RESIDUAL THICKNESS PROFILE AFTER ROTATION IN A DEPLETING CROSS-FLOW

1. Premises and conventions

Silicon grows from Si₂H₆ on a wafer of radius R. The wafer lies in the floor of a flat channel of height H and turns about its own centre.

Laboratory frame: origin at the wafer centre, x downstream, y across the flow.
Wafer frame: a film point has polar coordinates (r, φ), with φ fixed to the wafer.

Premises:
(a) The gas is in steady state, moves along x at constant mean speed U, and has a Si₂H₆ number density C that depends on x alone.
(b) Transport along x is by flow; axial diffusion is set to zero.
(c) Wafer and surrounding floor consume Si₂H₆ at the rate kC per unit area. The effective coefficient k, a velocity, is the same everywhere on them and constant in time.
(d) Both Si atoms of each consumed molecule enter the film, whose atomic density is N_s. There is no other source or sink.
(e) Rotation at constant angular speed ω > 0 leaves the gas flow and C(x) unchanged.

By (c) and (e) the local growth rate depends on the laboratory position x alone. Thickness is therefore the time integral of the rate met along a film point's path.

2. Static growth profile

Balance Si₂H₆ in a slice of length dx and unit width:

inflow − outflow = UH[C(x) − C(x + dx)] = kC dx.

Divide by UH dx and let dx → 0:

dC/dx = −C/L, with L = UH/k.

The solution with C(0) = C₀ is C = C₀ exp(−x/L). By (d) the growth rate is G = 2kC/N_s, hence

G(x) = G₀ exp(−x/L), G₀ = 2kC₀/N_s.   (1)

G₀ is the rate at the wafer centre, not at the leading edge. The leading edge is x = −R and the trailing edge is x = +R. Define ρ = R/L. The static rate falls across the wafer from G₀ exp(ρ) to G₀ exp(−ρ), so its full range is 2G₀ sinh ρ.

3. From rotation to an angular average

At time t the film point (r, φ) has laboratory angle θ = φ + ωt and position x = r cos θ. After a deposition time t_d its thickness is

h(r, φ) = ∫[0 → t_d] G(r cos(φ + ωt)) dt.   (2)

Let t_d contain N whole turns, t_d = 2πN/ω. Substitute θ, with dt = dθ/ω. The integrand has period 2π in θ, so each turn contributes the same integral and the starting angle φ drops out:

h(r) = (N/ω) ∫[0 → 2π] G(r cos θ) dθ = t_d ⟨G(r cos θ)⟩,   (3)

where ⟨F⟩ = (1/2π) ∫[0 → 2π] F(θ) dθ.

With (1) and z = r/L:

h(r) = G₀ t_d ⟨exp(−z cos θ)⟩.   (4)

4. Evaluating the average

First find the averages of powers of cos θ. Write cos θ = (e^(iθ) + e^(−iθ))/2 and use the binomial theorem:

cosᵐθ = 2^(−m) Σ_j binom(m, j) e^(i(m − 2j)θ), j = 0 … m.

The average of e^(ipθ) over a turn is 0 for every nonzero integer p and 1 for p = 0. A term survives when j = m/2, which requires even m. Thus

⟨cosᵐθ⟩ = 0 for odd m,
⟨cos²ᵏθ⟩ = binom(2k, k)/4ᵏ = (2k)!/[4ᵏ(k!)²].   (5)

In (5) and in the sums below, k is a summation index, not the rate coefficient.

Next expand the exponential in (4). Its series is bounded term by term by Σ zᵐ/m!, which converges, so it converges uniformly in θ and may be averaged term by term:

⟨exp(−z cos θ)⟩ = Σ_m [(−z)ᵐ/m!] ⟨cosᵐθ⟩
= Σ_k [z²ᵏ/(2k)!] · (2k)!/[4ᵏ(k!)²]
= Σ_k (z/2)²ᵏ/(k!)², k = 0, 1, 2, …

This is the power series of the modified Bessel function I₀(z). Therefore

h(r) = G₀ t_d I₀(r/L).   (6)

Consequences:
• The linear part of (1), −G₀x/L, averages to zero at every r.
• The quadratic part, G₀x²/(2L²), averages to G₀r²/(4L²), because ⟨cos²θ⟩ = 1/2. The residual profile begins with the curvature of the static profile.
• All terms beyond k = 0 in I₀ are positive and increase with r. The film is thinnest at the centre and thickest at the edge.

5. Edge excess and its bounds

Define the fractional edge excess E = [h(R) − h(0)]/h(0) and q = ρ²/4 = R²/(4L²). Since I₀(0) = 1,

E = I₀(R/L) − 1 = q + q²/(2!)² + q³/(3!)² + …   (7)

Let a_k = qᵏ/(k!)². Successive terms obey a_(k+1)/a_k = q/(k + 1)². From k = 2 onward this ratio is at most q/9. Comparison with a geometric series gives, for 0 < q < 9,

q²/4 < E − q < (q²/4)/(1 − q/9).   (8)

Divide (8) by q and let q → 0: E/q → 1. Hence

E ≈ R²/(4L²) for R ≪ L,   (9)

and by (8) this leading form lies below E.

Compare with the static wafer. The ratio of static to rotated full range, at equal deposition time, is

S = 2 sinh ρ/[I₀(ρ) − 1].   (10)

As ρ → 0 the numerator tends to 2ρ and the denominator to ρ²/4, so S → 8/ρ.

6. Area mean

The mean thickness over the disc, in units of h(0), is

M = (2/R²) ∫[0 → R] I₀(r/L) r dr.

Insert the series. The term of index k gives qᵏ/[(k!)²(k + 1)] = qᵏ/[k!(k + 1)!]. Since I₁(ρ) = Σ_k (ρ/2)²ᵏ⁺¹/[k!(k + 1)!],

M = 2I₁(ρ)/ρ.   (11)

The static film has the same area mean: integrating exp(−x/L) over the disc in polar coordinates performs the average ⟨ ⟩ first and the radial integral second. Rotation redistributes the thickness and leaves the total deposit unchanged. Referred to the mean thickness, the full range of the rotated film is E/M.

7. An incomplete last turn

Let t_d contain n = N + f turns, with N a whole number and 0 ≤ f < 1. Equation (2) then gives N full turns plus an arc of length 2πf:

h/(G₀t_d) = (1/2πn) {2πN I₀(z) + ∫[φ → φ + 2πf] exp(−z cos θ) dθ}.

Write 2πN = 2πn − 2πf and place the second part under the integral:

h/(G₀t_d) = I₀(z) + δ,
δ = (1/2πn) ∫[φ → φ + 2πf] [exp(−z cos θ) − I₀(z)] dθ.   (12)

Averaging δ over φ gives zero, because the bracket has zero average over a full turn. Equation (6) thus remains true for the azimuthal mean.

To bound δ, note that exp(−z cos θ) lies between e^(−z) and e^z. The bracket is therefore at most e^z − I₀(z) and at least −[I₀(z) − e^(−z)]. The first magnitude is the larger or equal one if cosh z ≥ I₀(z). Compare coefficients of z²ᵏ: they are 1/(2k)! and 1/[4ᵏ(k!)²], with ratio 4ᵏ/binom(2k, k). This ratio is at least 1, since binom(2k, k) is one of the non-negative terms that sum to 2²ᵏ = 4ᵏ. Hence

|δ| ≤ (f/n)[e^z − I₀(z)].   (13)

For fixed z the azimuthal error falls at least as fast as 1/n. The radial excess E does not depend on n, so longer deposition or faster rotation does not remove it.

8. Depletion length for a stated uniformity

Require E ≤ ε. In (7) the term ratio from k = 1 onward is at most q/4, so for 0 < q < 4

E < q/(1 − q/4).

The right side is at most ε if q ≤ ε/(1 + ε/4). With q = R²/(4L²), a sufficient condition is

L ≥ (R/2) √[(1 + ε/4)/ε].   (14)

Since L = UH/k, at fixed H and k the required flow speed is proportional to this length.

9. Numerical illustration

Take a 300 mm wafer in Si₂H₆ at a uniform 600 °C, with depletion length L = 20 cm. The temperature enters through k, and hence through the given L. Assumed model parameters are a centre rate G₀ = 1 nm/s, a rotation period of 2 s and a deposition time of 61 s.

Static profile:
R = 150 mm and ρ = R/L = 0.750.
Leading-edge rate / centre rate = e^ρ = 2.12.
Trailing-edge rate / centre rate = e^(−ρ) = 0.472.
Fraction of the Si₂H₆ reaching the leading edge that is consumed before the trailing edge: 1 − e^(−2ρ) = 77.7 %.

Rotated profile, azimuthal mean:
I₀(ρ) = 1.1456.
Edge excess from (7): E = 14.6 %.
Leading form (9): R²/(4L²) = 14.1 %.
Range referred to the area mean: E/M = 13.6 %.
Range reduction by rotation, from (10): S = 11.3.

Thickness:
Centre: G₀t_d = 61 nm.
Edge, azimuthal mean: G₀t_d I₀(ρ) = 69.9 nm.
Difference: 8.88 nm.

Incomplete turn:
n = 30.5 turns, with f = 0.500.
By (13), |δ| at the edge is at most 1.59 % of the centre thickness, which is smaller than E.

For a target ε = 1.0 %, condition (14) gives L ≥ 75.1 cm. At fixed H and k, this bound corresponds to 3.75 times the original flow speed.

Within the model, the azimuthal mean thickness on this wafer contains no contribution from the linear part of the depletion. It is a bowl-shaped profile whose edge is 14.6 % thicker than its centre.

The static film thins steadily from the leading edge at the left to the trailing edge at the right, whereas the rotated film is a shallow symmetric bowl that meets the static curve at the wafer centre. Both thicknesses are plotted along a diameter, which for the static wafer lies along the flow, with L = 20 cm, G₀ = 1 nm/s and t_d = 61 s; the rotated curve is the azimuthal mean (6).

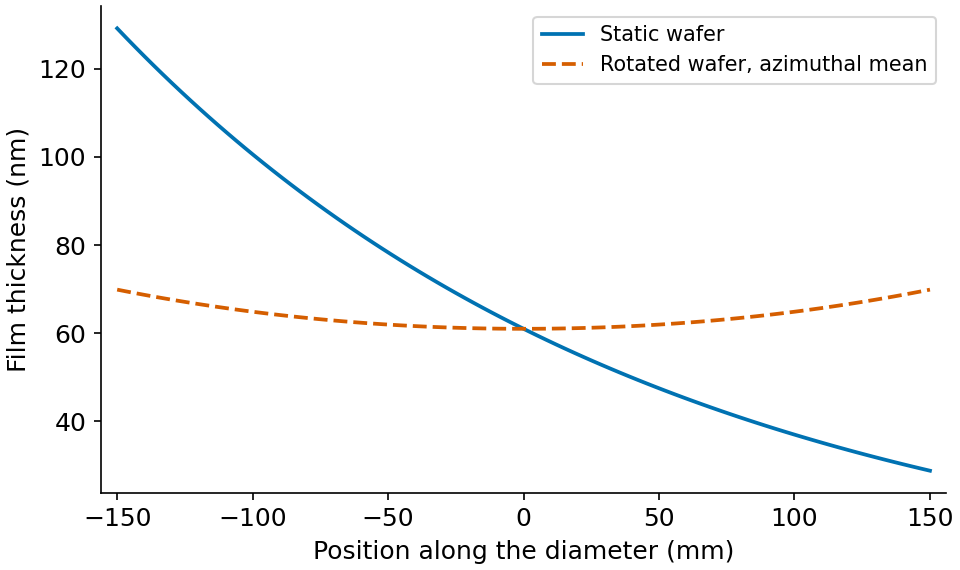

